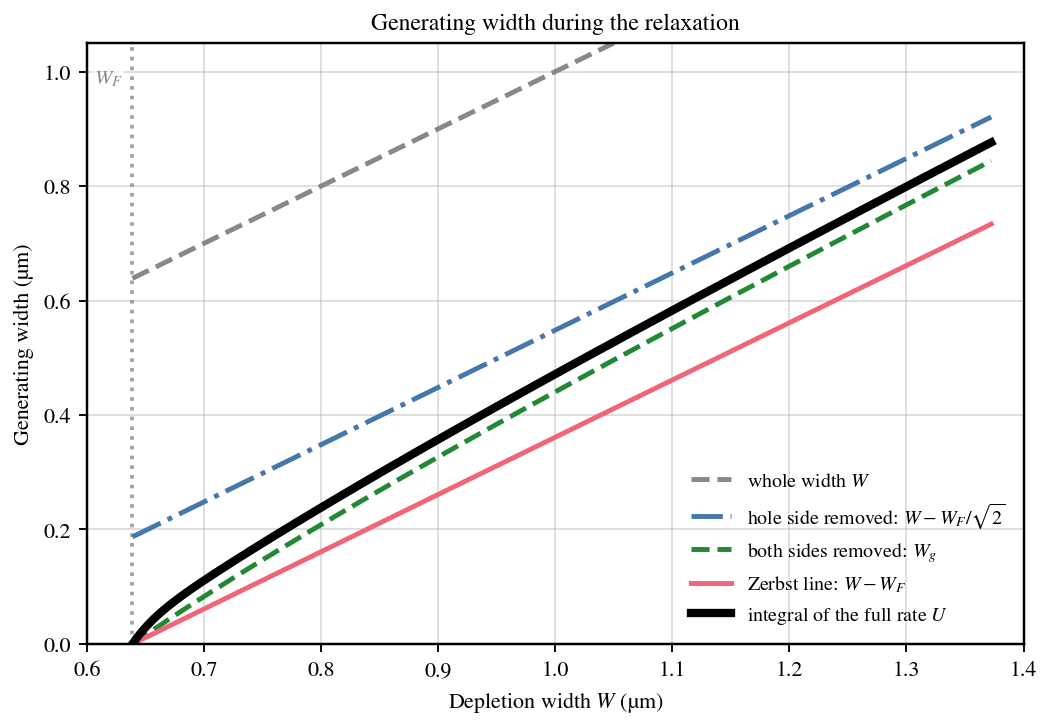

**Right end of the curves, W ≈ 1.37 µm.** Start here, because time runs leftwards. A p-type silicon capacitor has just been stepped into deep depletion, and its depletion width $W$ shrinks towards the equilibrium value $W_F$ as thermally generated electrons fill the inversion layer. The vertical axis is the bulk generation rate per unit area divided by $n_i/\tau_g$, the rate per volume in a carrier-free region ($n_i$ is the intrinsic density, $\tau_g$ the generation lifetime). It is therefore the thickness of silicon that effectively generates. All curves are calculated for midgap defects with equal capture times.

**Grey line, where it meets the dotted vertical.** If the whole depletion region generated, this much silicon would still be producing pairs in equilibrium. Net generation must be zero there, so the grey line has to lose its entire height at $W_F$. The next two curves show which parts of the silicon account for it.

**Grey to blue, anywhere along the pair.** The vertical distance is the same at every $W$. It is the strip next to the substrate where holes outnumber $n_i$ and suppress generation. The strip ends where the potential has risen by $\phi_B$, the distance in volts between the Fermi level and midgap in the neutral substrate. Potential grows as the square of the distance from the depletion edge, so doping alone fixes where $\phi_B$ is reached. The total drop at $W_F$ is taken as $2\phi_B$, and half of it is reached at $W_F/\sqrt2$, or 0.45 µm.

**Blue line, left end.** The height still left over belongs to the electrons. They suppress a second strip, beneath the interface, which also spans a potential $\phi_B$. Compare its thickness with the 0.45 µm of the hole strip: the same voltage fits into less than half the distance, because the field is strongest near the interface. In equilibrium the two strips touch, and nothing is left between them.

**Blue to green, left end and then right end.** This distance is the electron strip during the transient, and it does not stay constant. The strip always spans $\phi_B$, but a wider depletion region has a higher field at the interface, which squeezes the same voltage into a thinner layer. Follow the relaxation from right to left and the strip swells to more than twice its initial thickness. The generating region thus loses ground on both sides: the depletion edge advances, and the electron strip thickens.

**Salmon line, against blue.** These two are parallel. The Zerbst line, the standard assumption for extracting $\tau_g$, is the blue line lowered by its own left-end height. In other words, it freezes the electron strip at its equilibrium thickness. The green–salmon gap at any $W$ is then exactly the amount by which the real strip is thinner than the frozen one. You can check this at the right edge by subtracting the blue–green gap there from the blue–green gap at $W_F$.

**Black curve, between the dotted line and W = 0.70 µm.** Black integrates the full rate, with no sharp edges. It climbs away from green at once, then runs about 0.03 µm above it all the way to the right. Most of that offset comes from the hole side, where generation reaches half its full rate slightly closer to the substrate than the sharp-edge estimate puts it. At $W_F$ the offset must vanish, since $np=n_i^2$ forbids net generation even in the plane where both carriers are scarce. The ban lifts as $1-e^{-v/V_T}$, where $v$ is the quasi-Fermi splitting in volts and $V_T$ the thermal voltage. At $W=0.70$ µm, $v$ is already about $5V_T$, so the steep start is over.

**Black curve, W = 1.0 to 1.3 µm.** Lay a ruler through these two points. The curve rises from 0.47 to 0.80 µm, a slope of 1.1 where the Zerbst line has 1. With a true lifetime of 20 µs, the fit would report about 18 µs. Extended back to $W_F$, the ruler passes about 0.07 µm above zero. Divided by 20 µs, that reads as a width-independent generation velocity of 0.3 to 0.4 cm/s, although none is included in the curve.

**Black curve, W = 0.7 to 1.0 µm.** Move the ruler here. The slope is steeper and the height at $W_F$ smaller, so the lifetime error grows while the false velocity shrinks. This seems to recommend early data for the lifetime, but a measured transient has a second error. Converting capacitance into electron flow usually treats the inversion layer as infinitely thin, which overstates the flow most at large $W$. In the full calculation this outweighs the gain in straightness, and fits confined to early data give the worst lifetimes.

**Black to green, right half.** The two run almost parallel, which suggests a better abscissa. Plot the generation rate against $W_g$ instead of $W-W_F$, and the slope error from the width nearly disappears. The remaining 0.03 µm still imitates a velocity, but only of about 0.15 cm/s.